# How far can the curvature of $k_z$ be treated as constant?

A grating mask is modelled as a flat mirror at height $z=0$ below a thin diffracting surface at $z=d$. The space between them has refractive index 1. The grating has period $P$ along $x$ and $K=2\pi/P$. The wavenumber is $k=2\pi/\lambda$, waves vary as $e^{i(k_xx+k_zz-\omega t)}$, and $z$ points out of the mask. The plane of incidence contains the $x$ axis.

Three premises fix the model:

- Light is diffracted on exit and crosses the surface undiffracted on entry.
- The surface multiplies the field by $\sum_m t_m e^{imKx}$, with $t_m$ independent of the angle of incidence.
- The projector's object plane is the mirror plane $z=0$, and the mask spectrum is stored there.

The Hopkins shift assumption reuses this spectrum, computed at one incident lateral wavenumber $k_x$, after a change to $k_x+\Delta k_x$. We want the phase error this causes in order $m$, measured against order zero, and the price of one approximation in its usual estimate.

## Step 1: the phase of one order

The reflected wave climbs from the mirror to the surface with vertical wavenumber $k_z(k_x)=\sqrt{k^2-k_x^2}$. There it splits, and order $m$ leaves with $k_z(k_x+mK)$.

**Predict:** what phase does order $m$ carry when it is traced back to $z=0$?

The climb adds $d\,k_z(k_x)$. Tracing back subtracts $d\,k_z(k_x+mK)$. For order zero the two cancel, and the mirror's reflection coefficient is common to all orders. Apart from the phases of $t_m$ and $t_0$, the relative phase is therefore

$$\varphi_m(k_x)=d\,\big[k_z(k_x)-k_z(k_x+mK)\big].$$

The choice of plane matters. At $z=d$ the ratio of order $m$ to order zero is $t_m/t_0$ for every $k_x$, so in this model a spectrum stored at the surface has no relative phase error. The error studied here belongs to a spectrum stored at the mirror plane.

## Step 2: the error of reuse

Define the error as true phase minus reused phase:

$$\Delta\varphi_m=\varphi_m(k_x+\Delta k_x)-\varphi_m(k_x).$$

It is convenient to divide all lateral wavenumbers by $k$:

$$s=\frac{k_x}{k}=\sin\theta,\qquad \kappa=\frac{mK}{k}=\frac{m\lambda}{P},\qquad \delta=\frac{\Delta k_x}{k}.$$

With $f(s)=\sqrt{1-s^2}$, the error is a difference of differences:

$$\Delta\varphi_m=kd\,\big[f(s+\delta)-f(s+\delta+\kappa)-f(s)+f(s+\kappa)\big].$$

**Predict:** which derivative of $f$ controls this bracket?

A constant or a linear part of $f$ drops out, so it must be the second derivative. Since $f''(s)=-(1-s^2)^{-3/2}$, integrating once over each step gives

$$\Delta\varphi_m=kd\int_0^{\kappa}\!\!\int_0^{\delta}\frac{dv\,du}{\big[1-(s+u+v)^2\big]^{3/2}}.$$

Nothing has been approximated since Step 1. The formula holds while all the waves involved propagate.

## Step 3: where the assumption enters

Now assume that $|m|K$ and $|\Delta k_x|$ are both small against $k$. The integrand is then replaced by its value at the corner $u=v=0$, which is $1/\cos^3\theta$. The area of integration supplies $\kappa\delta$, and

$$|\Delta\varphi_m|\approx\frac{d\,|m|\,K\,|\Delta k_x|}{k\cos^3\theta}.$$

This is the usual estimate. The assumption has one job: it treats the curvature of $k_z$ as constant over all the directions $s+u+v$ covered by the integral.

**Predict:** if the assumption is dropped, is the first relative correction about $K/k$?

Keep your answer in mind. The next step tests it.

## Step 4: the first correction

Expand the integrand about the corner. Its first derivative there is $3\sin\theta/\cos^5\theta$, and it multiplies $u+v$. Over the rectangle of integration, the mean of $u$ is $\kappa/2$ and the mean of $v$ is $\delta/2$. Hence

$$\Delta\varphi_m=\frac{kd\,\kappa\delta}{\cos^3\theta}\,\big[1+r_1+r_2+\dots\big],\qquad r_1=\frac{3\sin\theta}{2\cos^2\theta}\,(\kappa+\delta).$$

Two features of $r_1$ answer the question.

First, it carries a factor $\sin\theta$. At normal incidence $k_z$ is an even function of $k_x$, its third derivative vanishes, and so does $r_1$.

Second, the grating step does not appear alone. It appears in the sum

$$\eta=\kappa+\delta,$$

which is the direction sine of the outgoing order measured from the reflected chief ray, if the reused spectrum was computed for the chief ray. In other words, $\eta$ is the place where the order lands in the pupil.

**Predict:** what does this imply for orders that the projector collects?

Let the model pupil accept $|\eta|\le \mathrm{NA}/M$, where $\mathrm{NA}$ is the wafer-side numerical aperture and $M$ the reduction ratio. Then

$$|r_1|\le\frac{3\sin\theta}{2\cos^2\theta}\,\frac{\mathrm{NA}}{M}$$

for every collected order, whatever the pitch. Once a finer grating makes $|\kappa|$ larger than $\mathrm{NA}/M$, a collected order needs a $\delta$ of opposite sign that brings $|\eta|$ back within this limit.

## Step 5: when the first correction vanishes

An order that leaves along the chief ray has $\eta=0$ and hence $r_1=0$. To see what remains, take the next term of the expansion. It needs the mean of $(u+v)^2/2$ over the rectangle, which is $(2\kappa^2+3\kappa\delta+2\delta^2)/12$. With the second derivative of the integrand at the corner, $3(1+4\sin^2\theta)/\cos^7\theta$, this gives

$$r_2=\frac{1+4\sin^2\theta}{4\cos^4\theta}\,\big(2\kappa^2+3\kappa\delta+2\delta^2\big).$$

**Predict:** can $r_2$ be negative when $\kappa$ and $\delta$ have opposite signs?

No. The quadratic form has discriminant $9-16<0$, so it is positive unless both steps are zero. The term $r_2$ raises the magnitude of the error, while $r_1$ takes the sign of $\eta\sin\theta$.

## Step 6: the size under annular illumination

Take $\lambda=$ 13.5 nm, a pitch of 200 nm measured on the mask, $\mathrm{NA}=$ 0.33, $M=$ 4 and a chief ray at $\theta=$ 6°. The ring-shaped source extends from 0.6 to 0.9 of the pupil radius. We follow the points where its inner and outer edges cross the $x$ axis, so that

$$\delta=\sigma\,\mathrm{NA}/M,$$

with $\sigma$ positive on one side and negative on the other. The mirror depth is an assumed $d=$ 100 nm. It sets the phases below but cancels from $r_1$ and $r_2$.

The grating step is $K/k=$ 0.0675, and the pupil radius in direction sine is 0.0825.

**Predict:** which nonzero orders reach the pupil from the side $\sigma>0$?

They need a negative $m$ to bring them back towards the centre. The inner edge delivers $m=-1$. The outer edge delivers $m=-1$ and $m=-2$. On the side $\sigma<0$ the signs of $m$ are reversed.

In the table, "estimate" is the magnitude from Step 3. The last column is the full relative departure from that estimate, computed from the unexpanded bracket of Step 2.

| $\sigma$ | $m$ | $\eta$ | estimate (rad) | $r_1$ (%) | $r_2$ (%) | full departure (%) |
|---|---|---|---|---|---|---|
| 0.6 | −1 | −0.0180 | 0.158 | −0.285 | 0.106 | −0.180 |
| 0.9 | −1 | 0.00675 | 0.237 | 0.107 | 0.136 | 0.244 |
| 0.9 | −2 | −0.0607 | 0.474 | −0.963 | 0.464 | −0.512 |
| −0.600 | +1 | 0.0180 | 0.158 | 0.285 | 0.106 | 0.393 |
| −0.900 | +1 | −0.00675 | 0.237 | −0.107 | 0.136 | 0.0288 |
| −0.900 | +2 | 0.0607 | 0.474 | 0.963 | 0.464 | 1.45 |

Compare this with the guess from Step 3. The ratio $K/k$ is 6.75 %, yet every departure in the table is less than a quarter of that. The pupil bound of Step 4 limits $|r_1|$ to 1.31 %.

## Step 7: read the table

**Predict:** in which rows does the first correction fail to lead?

Look for the orders nearest the pupil centre. For $m=\mp1$ at the outer edge, $r_2$ exceeds $|r_1|$. The two add on one side of the source and partly cancel on the other. The first correction vanishes at

$$|\sigma|=\frac{M\lambda}{P\,\mathrm{NA}}=\text{0.818},$$

which lies inside the ring. There $\delta=-\kappa$, and the remaining term is

$$r_2=\frac{1+4\sin^2\theta}{4\cos^4\theta}\,\kappa^2=\text{0.122}\ \%.$$

The full departure is compared with the first correction $r_1$ alone for $m=\mp1$, across the ring on both sides of the source, with $\theta=$ 6°, $P=$ 200 nm, $\lambda=$ 13.5 nm and $\mathrm{NA}/M=$ 0.0825 held fixed. The two $r_1$ curves cross at zero where $\delta=-\kappa$. The two full curves cross at the same $|\sigma|$ but above zero, and each lies above its $r_1$ curve throughout the ring.

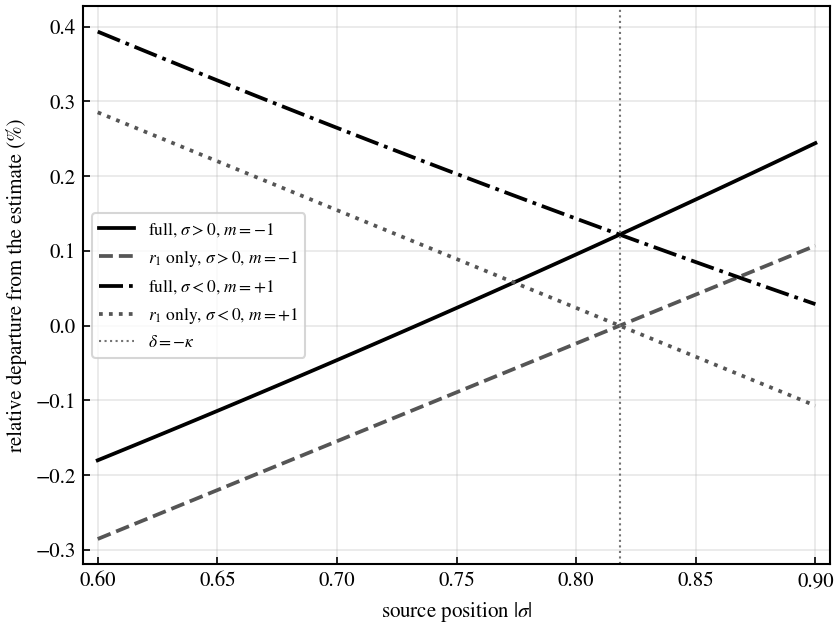

For $m=\mp2$ the order lands far from the centre and $r_1$ leads. The usual estimate gives both sides of the source the same error, because $\kappa\delta$ is unchanged when both signs flip. The first correction removes this symmetry. At the outer edge the error magnitudes for $m=+2$ and $m=-2$ differ by 9.30 mrad, against an estimate of 0.474 rad for each.

**Check yourself:** the chief ray is turned to normal incidence, with $\kappa$ and $\delta$ unchanged. What happens to the difference between the two sides?

It vanishes. At $\theta=0$ the bracket of Step 2 is unchanged when $\kappa$ and $\delta$ both change sign, because $f$ is even. The positive correction $r_2=(2\kappa^2+3\kappa\delta+2\delta^2)/4$ stays.

The assumption of constant curvature therefore changes the phase error at these source points by at most 1.45 % of its estimated value. The estimated error itself, up to 0.474 rad for the assumed depth, remains.